# The carbon monoxide threshold for carbonyl deposition

A metal carbonyl vapour can leave metal on a wafer and release carbon monoxide:

$$\mathrm{M}_m(\mathrm{CO})_n(g)\;\rightleftharpoons\; m\,\mathrm{M}(s)+n\,\mathrm{CO}(g).$$

The same reaction read backwards removes metal. The six problems below find the CO pressure at which the net direction changes, and then apply it to $\mathrm{W(CO)_6}$ over a wafer at 350 °C. At each **Predict** line, stop and write down an answer before reading on.

**Conventions and premises.** The gases are ideal. The standard pressure is $P^\circ=1$ bar, or 10⁵ Pa. The solid is the pure metal with activity 1, and the reaction above is the one reaction considered. The precursor pressure is $P_p$ and the carbon monoxide pressure is $P_{\rm CO}$. Reaction quantities such as $\Delta G^\circ$ refer to one mole of precursor consumed. "Allowed" means that the Gibbs energy falls; it fixes the direction of net reaction and leaves the rate open.

## Problem 1. Which way does the reaction run?

A gas at fixed temperature $T$ and total pressure $P$ contains $a$ moles of precursor, $c$ moles of CO and $b$ moles of an inert carrier. It touches the solid metal. Let $\xi$ be the moles of precursor that have decomposed. Find $dG/d\xi$ and state the condition for net deposition.

**Predict:** the amounts change with $\xi$, and so do all the partial pressures, including that of the carrier. Will the changing carrier pressure leave a term in $dG/d\xi$?

### Solution

The amounts are $N_p=a-\xi$, $N_{\rm CO}=c+n\xi$ and $N_b=b$, with the sum $N$. Each gas has the chemical potential

$$\mu_i=\mu_i^\circ+RT\ln\frac{P_i}{P^\circ},\qquad P_i=\frac{N_i}{N}P.$$

The metal has $\mu_{\rm M}=\mu_{\rm M}^\circ$, because its activity is 1. Apart from the constant contribution of metal already there,

$$G=\sum_{\rm gases}N_i\mu_i+m\xi\,\mu_{\rm M}^\circ .$$

Differentiating the gas sum gives two groups of terms. The first has the amounts changing at fixed potentials:

$$n\mu_{\rm CO}-\mu_p .$$

The second has the potentials changing at fixed amounts:

$$RT\sum_i N_i\frac{d}{d\xi}\ln\frac{N_i}{N}
=RT\left(\sum_i\frac{dN_i}{d\xi}-\frac{dN}{d\xi}\right)=0 .$$

The second group vanishes because $N$ is the sum of the $N_i$. The carrier's term is cancelled by the terms of the other gases, so the answer to the prediction is no. What remains is

$$\frac{dG}{d\xi}=n\mu_{\rm CO}+m\mu_{\rm M}^\circ-\mu_p=\Delta G^\circ+RT\ln Q,$$

with

$$\Delta G^\circ=n\mu^\circ_{\rm CO}+m\mu^\circ_{\rm M}-\mu^\circ_p,\qquad
Q=\frac{(P_{\rm CO}/P^\circ)^n}{P_p/P^\circ}.$$

Define the equilibrium constant by $\ln K=-\Delta G^\circ/(RT)$. Then

$$\boxed{\;\frac{dG}{d\xi}=RT\ln\frac{Q}{K}\;}$$

Deposition raises $\xi$. It lowers $G$ when $Q<K$. When $Q>K$, the reverse reaction lowers $G$, and metal that is present can return to the gas. At $Q=K$ there is no net drive.

## Problem 2. Find the threshold

Solve the condition $Q<K$ for the CO pressure. Then use a model carbonyl $\mathrm{M(CO)_4}$ with an assumed equilibrium constant $K=$ 10⁻⁸ and a precursor pressure of 100 Pa. Decide whether deposition is allowed at CO pressures of 100 Pa and 300 Pa.

**Predict:** the number $m$ of metal atoms stands in the reaction equation. Will it stand in the threshold?

### Solution

The condition $Q<K$ reads

$$\left(\frac{P_{\rm CO}}{P^\circ}\right)^n<K\,\frac{P_p}{P^\circ}.$$

Both sides are positive, and the $n$th root is an increasing function, so the inequality keeps its direction:

$$\boxed{\;P_{\rm CO}<P_{\rm th},\qquad P_{\rm th}=P^\circ\left(K\,\frac{P_p}{P^\circ}\right)^{1/n}\;}$$

The number $m$ would enter $Q$ as the power $m$ of the metal's activity. That activity is 1, so its power is 1 for every $m$. With $K$ given, $m$ therefore does not appear.

If pressures are written as pure numbers in units of $P^\circ$, the threshold takes the short form $(KP_p)^{1/n}$. The short form needs the same unit for both pressures and for the standard state of $K$.

For the model carbonyl, $n=4$ and

$$P_{\rm th}=P^\circ\left(K\frac{P_p}{P^\circ}\right)^{1/4}=\text{178}\ \text{Pa}.$$

The CO pressure of 100 Pa lies below this value, so deposition is allowed. The CO pressure of 300 Pa lies above it, so the net drive is towards removal of metal.

## Problem 3. How does the threshold move with pressure?

Hold the temperature fixed.

1. Find the fractional change of $P_{\rm th}$ for a small fractional change of $P_p$.
2. For $n=6$, find the factor in $P_p$ that doubles $P_{\rm th}$.
3. Suppose that the mole fractions $x_i=P_i/P$ are held fixed while the total pressure $P$ is lowered. Does this favour deposition?
4. Show that another choice of standard pressure leaves $P_{\rm th}$ unchanged.

**Predict:** in part 3 both the precursor pressure and the CO pressure fall by the same factor. Which falls faster, the threshold or the actual CO pressure?

### Solution

**Part 1.** At fixed $T$, the constant $K$ is fixed. Taking the logarithm of the threshold,

$$\ln\frac{P_{\rm th}}{P^\circ}=\frac1n\ln K+\frac1n\ln\frac{P_p}{P^\circ},
\qquad
\frac{d\ln P_{\rm th}}{d\ln P_p}=\frac1n .$$

The threshold varies as the $n$th root of the precursor pressure. With $P_p$ given, neither the carrier pressure nor the total pressure enters.

**Part 2.** Doubling the threshold needs $P_p$ to grow by $2^n$. For $n=6$ this is a factor of 64. Doubling $P_p$ instead multiplies the threshold by $2^{1/6}$, which is 1.12.

**Part 3.** Insert $P_p=x_pP$ and divide the threshold by $P$. The threshold mole fraction of CO is

$$x_{\rm th}=\frac{P_{\rm th}}{P}=(Kx_p)^{1/n}\left(\frac{P}{P^\circ}\right)^{\frac1n-1}.$$

For $n>1$ the exponent of $P$ is negative. Lowering $P$ at fixed composition therefore raises the permitted CO mole fraction. The actual CO pressure falls as $P$, while the threshold falls as $P^{1/n}$. The actual pressure falls faster, and deposition is favoured.

**Part 4.** Let the new standard pressure be $P^\star$. The pressures at equilibrium are the same physical pressures, so

$$\frac{P_{\rm CO}^n}{P_p}=K(P^\circ)^{n-1}=K^\star(P^\star)^{n-1}.$$

The threshold can be written as

$$P_{\rm th}=\left[K(P^\circ)^{n-1}P_p\right]^{1/n}.$$

The bracket contains the combination just shown to be unchanged, so $P_{\rm th}$ is unchanged. The value of $K$ itself does change for $n\neq1$, and it must be used with its own standard pressure.

## Problem 4. Which CO pressure counts over a wafer?

A stagnant gas layer of thickness $\delta$ separates the wafer from the well-mixed gas above. The layer has the wafer temperature and a uniform total pressure. Precursor and CO cross it by steady diffusion, with constant coefficients $D_p$ and $D_{\rm CO}$, no net flow and no gas reaction.

The mixed gas has pressures $P_p$ and $P_{\rm CO}$. At the wafer they are $P_{p,s}$ and $P_{{\rm CO},s}$. The surface reaction has a net rate with the sign of $K-Q_s$, where $Q_s$ is formed from the wafer pressures; metal is present, so both directions are open.

Can CO released at the wafer reverse a deposition that the mixed gas allows? What limit does it set on the deposition flux?

**Predict:** faster deposition releases more CO at the wafer. Does that feedback change the sign of the reaction, or its size?

### Solution

Fick's law gives the precursor flux to the wafer and the CO flux away from it:

$$J_p=\frac{D_p}{RT\delta}(P_p-P_{p,s}),\qquad
J_{\rm CO}=\frac{D_{\rm CO}}{RT\delta}(P_{{\rm CO},s}-P_{\rm CO}).$$

Stoichiometry requires $J_{\rm CO}=nJ_p$. Put $r=D_p/D_{\rm CO}$ and let $f=(P_p-P_{p,s})/P_p$ be the depleted fraction of the precursor. Then

$$P_{p,s}=(1-f)P_p,\qquad P_{{\rm CO},s}=P_{\rm CO}+nrfP_p .$$

The flux is proportional to $f$. A positive $f$ means deposition, and $f=1$ would be the transport limit, with no precursor left at the wafer.

As $f$ grows, the numerator of $Q_s$ grows and its denominator shrinks. Hence $Q_s$ increases with $f$, and at $f=0$ it equals the $Q$ of the mixed gas.

**The sign.** Let the mixed gas satisfy $Q<K$. If $f$ were zero or negative, then $Q_s\le Q<K$. The surface reaction would deposit metal, and this requires $f>0$: a contradiction. So $f$ is positive. The same argument with the inequalities reversed gives $f<0$ for $Q>K$. In this model, the threshold applied to the mixed gas gives the correct direction at the wafer.

**The size.** Net deposition also requires $Q_s<K$. The flux therefore stays below the value at which $Q_s=K$. Calling that depleted fraction $f_{\max}$ and using the threshold $P_{\rm th}$ of the mixed gas,

$$\left(1+nrf_{\max}\frac{P_p}{P_{\rm CO}}\right)^n=\left(\frac{P_{\rm th}}{P_{\rm CO}}\right)^n(1-f_{\max}).$$

This form holds for $P_{\rm CO}>0$. For $P_{\rm CO}<P_{\rm th}$, the left side starts below the right side at $f_{\max}=0$ and ends above it at $f_{\max}=1$. The left side rises and the right side falls, so there is one root between.

Take the model carbonyl of Problem 2 with 100 Pa of CO in the mixed gas and an assumed ratio $r=$ 0.5. The root is $f_{\max}=$ 0.310. At that limit the CO pressure at the wafer is 162 Pa. Released CO has limited the deposition flux to the fraction $f_{\max}$ of its transport limit, without reversing it.

The condition $Q_s=K$, which fixes $f_{\max}$, is drawn here as the crossing of two pressures at the wafer: the CO pressure $P_{{\rm CO},s}$ and the local threshold $P_{\rm th}(1-f)^{1/4}$, both against the depleted fraction $f$. The mixed gas is held at 100 Pa of precursor and 100 Pa of CO, with $K=$ 10⁻⁸ and $r=$ 0.5. As $f$ grows, the CO pressure rises and the threshold falls, so deposition is allowed only to the left of the crossing.

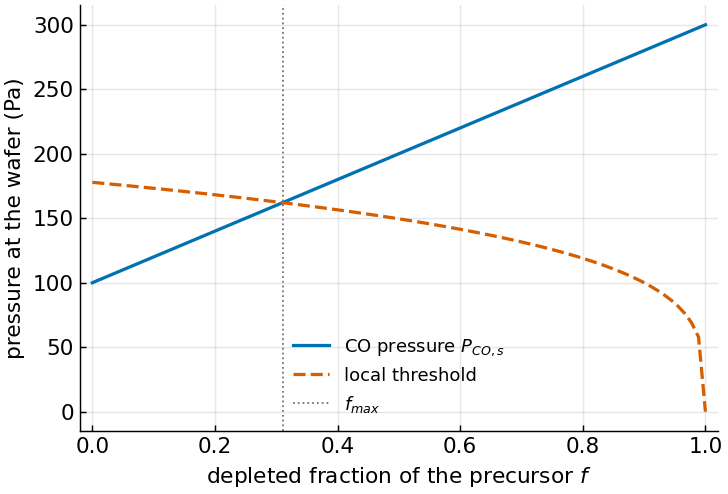

## Problem 5. What does heating do?

Let $\Delta H^\circ$ and $\Delta S^\circ$ be constant over the temperature range considered. Express $P_{\rm th}$ through them, and find how it changes between two temperatures at fixed $P_p$.

**Predict:** decomposition with $\Delta H^\circ>0$ absorbs heat. Should a hotter wafer tolerate more CO or less?

### Solution

From $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$,

$$K=\exp\left(\frac{\Delta S^\circ}{R}-\frac{\Delta H^\circ}{RT}\right),$$

and the threshold becomes

$$P_{\rm th}=P^\circ\left(\frac{P_p}{P^\circ}\right)^{1/n}
\exp\left(\frac{\Delta S^\circ}{nR}-\frac{\Delta H^\circ}{nRT}\right).$$

Its logarithm is linear in $1/T$:

$$\frac{d\ln P_{\rm th}}{d(1/T)}=-\frac{\Delta H^\circ}{nR}.$$

Heating lowers $1/T$. For $\Delta H^\circ>0$ the threshold then rises, and a hotter wafer tolerates more CO. Between temperatures $T_1$ and $T_2$,

$$\frac{P_{\rm th}(T_2)}{P_{\rm th}(T_1)}=
\exp\left[-\frac{\Delta H^\circ}{nR}\left(\frac1{T_2}-\frac1{T_1}\right)\right].$$

The entropy has cancelled. The factor $1/n$ appears again because the threshold is an $n$th root of $K$.

## Problem 6. Tungsten hexacarbonyl at 350 °C

The reaction is

$$\mathrm{W(CO)_6}(g)\rightleftharpoons\mathrm{W}(s)+6\,\mathrm{CO}(g),$$

so $m=1$ and $n=6$. With 0 °C at 273.15 K, the wafer temperature of 350 °C is 623.15 K. The mixed gas contains 1 Pa of precursor and 2 Pa of CO at a total pressure of 100 Pa; the rest is inert carrier.

The model uses an assumed $\Delta H^\circ=$ 220 kJ/mol and an assumed $\Delta S^\circ=$ 700 J/(mol K). Its thresholds are therefore results for these parameters.

Find the CO threshold. Decide whether deposition is allowed, and find how far the decision depends on the assumed thermodynamic values.

**Predict:** will the threshold lie below the total pressure of the reactor or above it? If it lies above, can adding CO at this total pressure stop deposition while $P_p$ is held?

### Solution

**Step 1: the equilibrium constant.** The standard reaction Gibbs energy is

$$\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ=\text{−216}\ \text{kJ/mol},$$

which gives $K=$ 1.33 × 10¹⁸.

**Step 2: the threshold.** With $n=6$,

$$P_{\rm th}=P^\circ\left(K\frac{P_p}{P^\circ}\right)^{1/6}=\text{1.54 × 10⁷}\ \text{Pa}.$$

This exceeds the total pressure of 100 Pa. A partial pressure cannot exceed the total, so every CO pressure possible in this gas lies below the threshold. Deposition is allowed, and replacing carrier by CO at fixed $P_p$ and total pressure cannot reverse it.

**Step 3: the decision without a gas at the threshold pressure.** The direction follows from $Q$ at the actual composition. Here $Q=$ 6.40 × 10⁻²⁴, which is below $K$, and

$$\frac{dG}{d\xi}=\Delta G^\circ+RT\ln Q=\text{−493}\ \text{kJ/mol}.$$

The negative sign confirms the decision. The ideal-gas law is used here at the reactor's pressures.

**Predict:** how large could $\Delta G^\circ$ be before the decision changed?

The sign changes when $\Delta G^\circ=-RT\ln Q$, which is 277 kJ/mol for this gas. Every value of $\Delta G^\circ$ below that limit gives the same direction. The decision thus needs this inequality, while the numerical threshold needs the value of $\Delta G^\circ$.

An increase of $\Delta G^\circ$ by 10 kJ/mol multiplies the threshold by

$$\exp\left(-\frac{10\ \text{kJ/mol}}{6RT}\right)=\text{0.725}.$$

**Step 4: the gas at the wafer.** Use the layer of Problem 4 with an assumed diffusion ratio $r=$ 0.4. Let deposition deplete the precursor at the wafer to an assumed 0.1 Pa. The CO pressure there is

$$P_{{\rm CO},s}=P_{\rm CO}+6r(P_p-P_{p,s})=\text{4.16}\ \text{Pa}.$$

The local threshold is lower by the sixth root of the pressure ratio:

$$P_{{\rm th},s}=P_{\rm th}\left(\frac{P_{p,s}}{P_p}\right)^{1/6}=\text{1.05 × 10⁷}\ \text{Pa}.$$

The local CO pressure is still below it, so deposition remains allowed at the depleted wafer surface.

**Step 5: a cooler wafer.** Keep $\Delta H^\circ$, $\Delta S^\circ$ and $P_p$, and lower the temperature to 300 °C. Problem 5 gives

$$\frac{P_{\rm th}(\text{300 °C})}{P_{\rm th}(\text{350 °C})}=\text{0.539}.$$

The new threshold is 8.30 × 10⁶ Pa. It has fallen, as the positive $\Delta H^\circ$ requires, and it still exceeds the total pressure.

For the stated gas at 350 °C, the complete criterion is

$$\boxed{\;P_{\rm CO}<P^\circ\left(K\frac{P_p}{P^\circ}\right)^{1/6}\;}$$

At this fixed temperature, a 64-fold change in $P_p$ is needed to change the CO threshold by a factor of 2.